# Solution key: stress splitting of a monoclinic centre in silicon

## Problem

A monoclinic centre in silicon is modelled by one electron on two sites. The results are the model's. The axis through the sites is assumed to be $[112]$, the transition energy without stress is assumed to be $E_0=$ 1 eV, and the hopping decays with the site distance at an assumed dimensionless rate $\kappa=$ 2.

1. Find the transition energy, its dipole and its strain shift.
2. Find the four stress coefficients of the line.
3. Give the splittings and polarised intensities under tension $s=$ 0.1 GPa along $[001]$, $[111]$ and $[110]$.
4. Compare the model with the general statement for noncubic centres, and recover the trigonal pattern.

**Conventions and premises.** The axes $x,y,z$ are the cubic axes. Tension is positive, and uniaxial stress along the unit vector $\mathbf p$ is $\sigma_{ij}=s\,p_ip_j$. Shear strains are tensor components, $\varepsilon_{xy}=\sigma_{xy}/(2C_{44})$. The sites follow the homogeneous strain of the crystal. Shifts are taken to first order in stress, intensities to zeroth order. All equivalent orientations are equally populated and do not reorient. Intensities refer to absorption of light with unit polarisation vector $\mathbf e$.

## 1. The two-site model

Let $|1\rangle$ and $|2\rangle$ be orthonormal s-like orbitals with equal site energies, unchanged by stress. With site distance $\ell$, and $\ell_0$ its value without stress,

$$H=-t(\ell)\big(|1\rangle\langle2|+|2\rangle\langle1|\big),\qquad t(\ell)=\frac{E_0}{2}\,e^{-\kappa(\ell/\ell_0-1)} .$$

The eigenstates are $|\pm\rangle=(|1\rangle\pm|2\rangle)/\sqrt2$ with energies $\mp t$. The transition energy is therefore $E=2t$.

The sites lie at $\pm\ell_0\mathbf n/2$, where

$$\mathbf n=\frac{(1,1,2)}{\sqrt6}.$$

With the position operator diagonal in the site basis, $\langle+|\mathbf r|-\rangle=\ell_0\mathbf n/2$, so the dipole points along $\mathbf n$.

The reflection $x\leftrightarrow y$ leaves both sites in place. Both states are even under it, and the line is $A'\to A'$. Its dipole must lie in the mirror plane, as $\mathbf n$ does.

A strain $\varepsilon$ changes the distance to

$$\ell=\ell_0\,|(1+\varepsilon)\mathbf n|=\ell_0\,(1+\mathbf n\cdot\varepsilon\mathbf n)+O(\varepsilon^2).$$

Inserting this in $E=2t(\ell)$ gives the shift

$$\boxed{\;\delta E=-D\,\mathbf n\cdot\varepsilon\mathbf n,\qquad D=\kappa E_0\;}$$

with $D=$ 2 eV. Stretching the pair lowers the transition energy.

## 2. The four stress coefficients

For a cubic crystal the compliances are

$$S_{12}=-\frac{C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{11}-S_{12}=\frac1{C_{11}-C_{12}},\qquad S_{44}=\frac1{C_{44}} .$$

Hooke's law then gives

$$\mathbf n\cdot\varepsilon\mathbf n=S_{12}\,\mathrm{tr}\,\sigma+(S_{11}-S_{12})\sum_i n_i^2\sigma_{ii}+S_{44}\sum_{i<j}n_in_j\sigma_{ij}.$$

For the axis $[112]$ one has $n_x^2=n_y^2=n_xn_y=1/6$, $n_z^2=2/3$ and $n_xn_z=n_yn_z=1/3$. The shift takes the form

$$\delta E=A_1\sigma_{zz}+A_2(\sigma_{xx}+\sigma_{yy})+2A_3\sigma_{xy}+2A_4(\sigma_{yz}+\sigma_{zx}),$$

with the coefficients

$$A_1=-D\Big[S_{12}+\tfrac23(S_{11}-S_{12})\Big],\qquad A_2=-D\Big[S_{12}+\tfrac16(S_{11}-S_{12})\Big],$$

$$A_3=-\frac{D\,S_{44}}{12},\qquad A_4=-\frac{D\,S_{44}}{6}.$$

The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018) give:

| Coefficient | Value in meV/GPa |
|---|---|
| $A_1$ | −8.83 |
| $A_2$ | 1.01 |
| $A_3$ | −2.10 |
| $A_4$ | −4.19 |

## 3. Splittings and intensities

The cubic operations permute the components of $\mathbf n$ and change their signs. The entry 2 has three possible positions. Since $\mathbf n$ and $-\mathbf n$ describe the same axis, four sign choices remain for each position. There are thus twelve axes. A stress component groups those with equal shift, and its intensity is

$$I(\mathbf e)=\sum_{\text{axes in group}}(\mathbf n\cdot\mathbf e)^2 .$$

Summed over all twelve axes, $\sum n_in_j$ is a cubic tensor of trace 12, hence $4\delta_{ij}$. Every intensity column below must therefore add up to 4.

**Tension along $[001]$.** Here $\sigma_{zz}=s$ is the sole stress component. Four axes have the entry 2 along $z$, and eight have it along $x$ or $y$.

| Axes | Number | $\delta E/s$ | $\delta E$ in meV | $\mathbf e\parallel[001]$ | $\mathbf e\perp[001]$ |
|---|---|---|---|---|---|
| 2 along $z$ | 4 | $A_1$ | −0.883 | 8/3 | 2/3 |
| 2 along $x$ or $y$ | 8 | $A_2$ | 0.101 | 4/3 | 10/3 |

**Tension along $[111]$.** All $\sigma_{ij}=s/3$. The diagonal part contributes $(A_1+2A_2)/3$ for each axis, and the signs of the products $n_in_j$ decide the rest.

| Axes of type | Number | $\delta E/s$ | $\delta E$ in meV | $\mathbf e\parallel[111]$ | $\mathbf e\perp[111]$ |
|---|---|---|---|---|---|
| $[112]$ | 3 | $(A_1+2A_2+2A_3+4A_4)/3$ | −0.926 | 8/3 | 1/6 |
| $[\bar1\bar12]$ | 3 | $(A_1+2A_2+2A_3-4A_4)/3$ | 0.192 | 0 | 3/2 |
| $[1\bar12]$ | 6 | $(A_1+2A_2-2A_3)/3$ | −0.0874 | 4/3 | 7/3 |

The second component is dark for $\mathbf e\parallel[111]$ because $[\bar1\bar12]$ is perpendicular to $[111]$. Its pair is shortened by the transverse contraction, so its energy rises under tension.

**Tension along $[110]$.** Here $\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=s/2$. The shift depends on the position of the entry 2 and on the sign of $n_xn_y$.

| Position of 2; sign of $n_xn_y$ | Number | $\delta E/s$ | $\delta E$ in meV | $\mathbf e\parallel[110]$ | $\mathbf e\parallel[001]$ | $\mathbf e\parallel[1\bar10]$ |
|---|---|---|---|---|---|---|
| $z$; $+$ | 2 | $A_2+A_3$ | −0.109 | 2/3 | 4/3 | 0 |
| $z$; $-$ | 2 | $A_2-A_3$ | 0.310 | 0 | 4/3 | 2/3 |
| $x$ or $y$; $+$ | 4 | $(A_1+A_2)/2+A_4$ | −0.810 | 3 | 2/3 | 1/3 |
| $x$ or $y$; $-$ | 4 | $(A_1+A_2)/2-A_4$ | 0.0282 | 1/3 | 2/3 | 3 |

The numbers of components are thus 2, 3 and 4 for the three directions.

**Check by the mean shift.** Weighting each component by its number of axes gives the same mean for all three directions:

$$\overline{\delta E}=\frac{A_1+2A_2}{3}\,s=-\frac{D\,s}{3(C_{11}+2C_{12})} .$$

Its value is −0.227 meV. The splitting comes from the remaining, direction-dependent part of the response.

## 4. Comparison with the general statement

**Energies.** For a line between nondegenerate levels, the linear shift of one centre has the form $\delta E=\sum_{ij}B_{ij}\sigma_{ij}$ with symmetric $B$. An operation of the site group leaves the centre unchanged, so it must leave $B$ unchanged. The reflection $x\leftrightarrow y$ requires $B_{xx}=B_{yy}$ and $B_{xz}=B_{yz}$. Four independent constants remain:

$$B=\begin{pmatrix}A_2&A_3&A_4\\A_3&A_2&A_4\\A_4&A_4&A_1\end{pmatrix}.$$

The formulas for $\delta E/s$ in the three tables follow from this matrix and its cubic images alone. They hold for any monoclinic centre with this mirror plane and nondegenerate levels. Accidental equality of two shifts can merge components.

The model adds relations between the constants, since they all stem from the single coupling $D$. One of them is $A_4=2A_3$, which reflects the chosen axis. The general statement does not require it.

A relation that uses no model parameter follows from the tables. The first two $[111]$ components differ by $8A_4s/3$, and the last two $[110]$ components differ by $2A_4s$. At equal stress,

$$\frac{\delta E_{[112]}-\delta E_{[\bar1\bar12]}}{\delta E_{+}-\delta E_{-}}=\frac43 ,$$

where $\pm$ denotes the sign of $n_xn_y$ in the last two rows of the $[110]$ table.

**Intensities.** Symmetry confines the dipole of an $A'\to A'$ line to the mirror plane but leaves its angle free. Write its unit vector as $(a,a,b)$ with $2a^2+b^2=1$. For $\mathbf e\parallel\mathbf p\parallel[111]$ the three intensities, in table order, are

$$(2a+b)^2:\;(b-2a)^2:\;2b^2 .$$

The model has $b=2a=2/\sqrt6$, which returns $8/3:0:4/3$.

**Trigonal limit.** If the centre's axis is $[111]$, threefold symmetry also requires $A_1=A_2\equiv a_1$ and $A_3=A_4\equiv a_2$. Then

$$\delta E=a_1\,\mathrm{tr}\,\sigma+2a_2(\sigma_{xy}+\sigma_{yz}+\sigma_{zx}).$$

The twelve axes merge into four, and the tables reduce to:

| Stress | $\delta E/s$ |
|---|---|
| $[001]$ | $a_1$, no splitting |
| $[111]$ | $a_1+2a_2$ and $a_1-\tfrac23a_2$ |
| $[110]$ | $a_1+a_2$ and $a_1-a_2$ |

For an $A_1\to A_1$ line of a $C_{3v}$ centre the dipole lies along the trigonal axis, so $a=b=1/\sqrt3$. Under $[111]$ stress the first component has the parallel intensity $(2a+b)^2=3$. The other two merge and have $(b-2a)^2+2b^2=1$. The perpendicular intensities follow from $(N-I_\parallel)/2$, where $N$ counts the axes in the group: $(3-3)/2=0$ and $(9-1)/2=4$. Hence

$$\boxed{\;I_\parallel=3:1,\qquad I_\perp=0:4\;}$$

In the two-site model with its pair along $[111]$, $n_i^2=n_in_j=1/3$. The constants become $a_1=-D/[3(C_{11}+2C_{12})]=$ −2.27 meV/GPa and $a_2=-DS_{44}/6=$ −4.19 meV/GPa. Turning the pair from $[111]$ to $[112]$ removes the threefold symmetry and changes the numbers of components from 1, 2, 2 to 2, 3, 4 for stress along $[001]$, $[111]$, $[110]$.

The shift per unit stress, $\delta E/s$, under $[110]$ tension is plotted against the angle by which the pair is turned from $[111]$ towards $[112]$, with $D=$ 2 eV and the elastic constants held fixed. The labels give the position of the entry that becomes 2 at $[112]$ and the sign of $n_xn_y$. Each of the two trigonal components splits in two as the pair turns, and the four shifts of the $[110]$ table are reached at 19.5°.

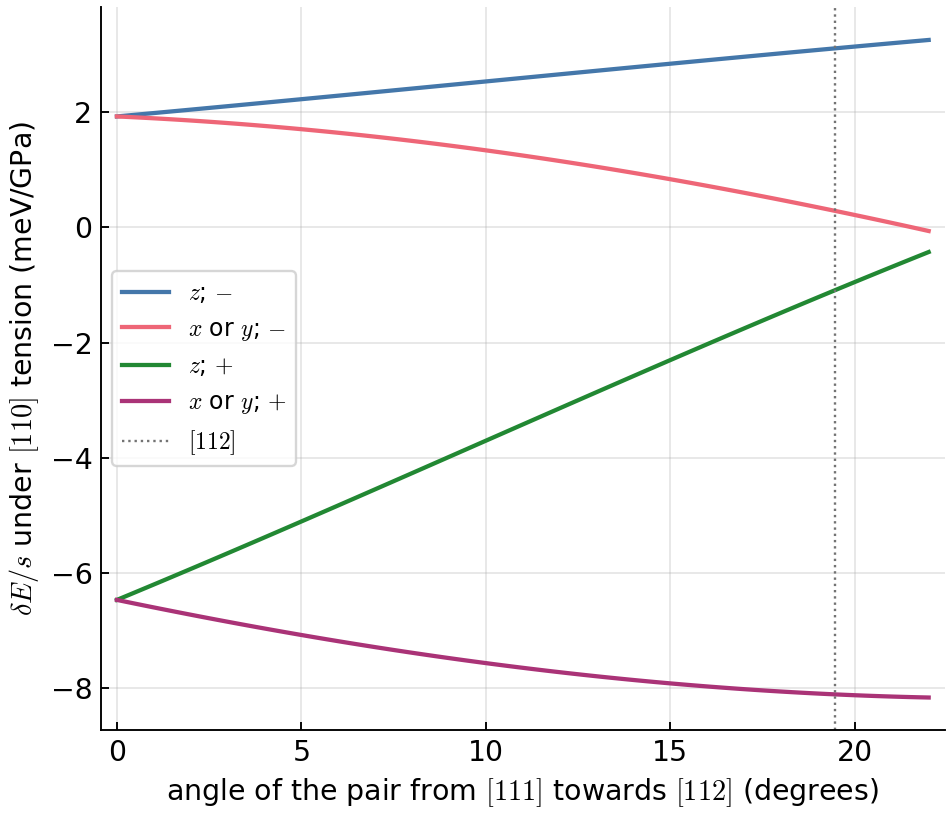

